# Does slower hydrogen diffusion mean less leakage?

Many expect a foil with a lower effective diffusivity $D_{\rm eff}$ to leak less. This continuum model tests that for iron with illustrative inputs: grain boundaries run straight through the foil, bind hydrogen and conduct it slowly. The entrance lattice concentration $c_0$ is fixed; the exit is kept empty.

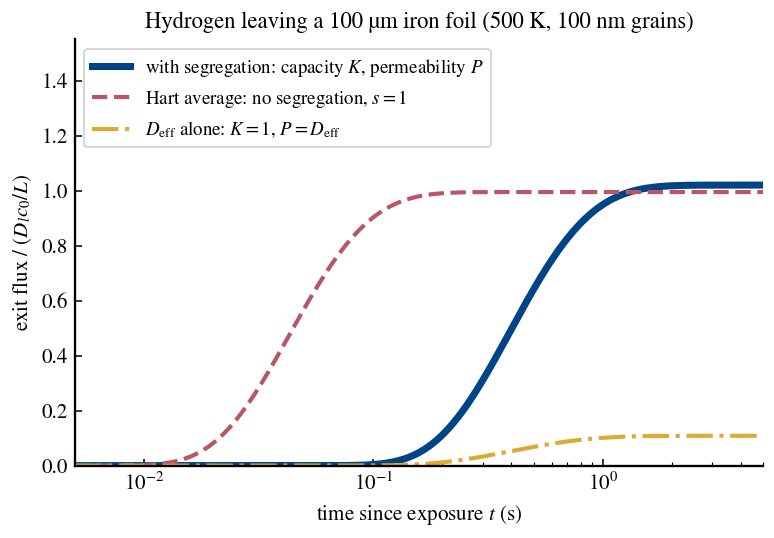

**1. How much does binding delay the hydrogen?**

Compare the times at which the blue and dashed curves cross 0.5. Their ratio is about nine.

**2. Does the delayed foil finally leak less?**

No. Compare those two curves at the right edge. Boundary sites must be filled once; after that, they take no net hydrogen from the flow.

**3. Yellow has blue's timing. Why is its plateau wrong?**

It multiplies $D_{\rm eff}$ by the lattice gradient $c_0/L$ ($L$: thickness). But $D_{\rm eff}$ belongs with the total concentration, $K$ times larger. The blue-to-yellow plateau ratio therefore measures $K$: again about nine.

**4. Could immobile boundary hydrogen pull blue down to yellow?**

Not in this geometry. The lattice still fills 99.5% of the cross-section, so the plateau cannot fall below 0.995. Boundaries across the flow could block more. Blue's small excess over 1 is not secure: a different count of binding sites can reverse it.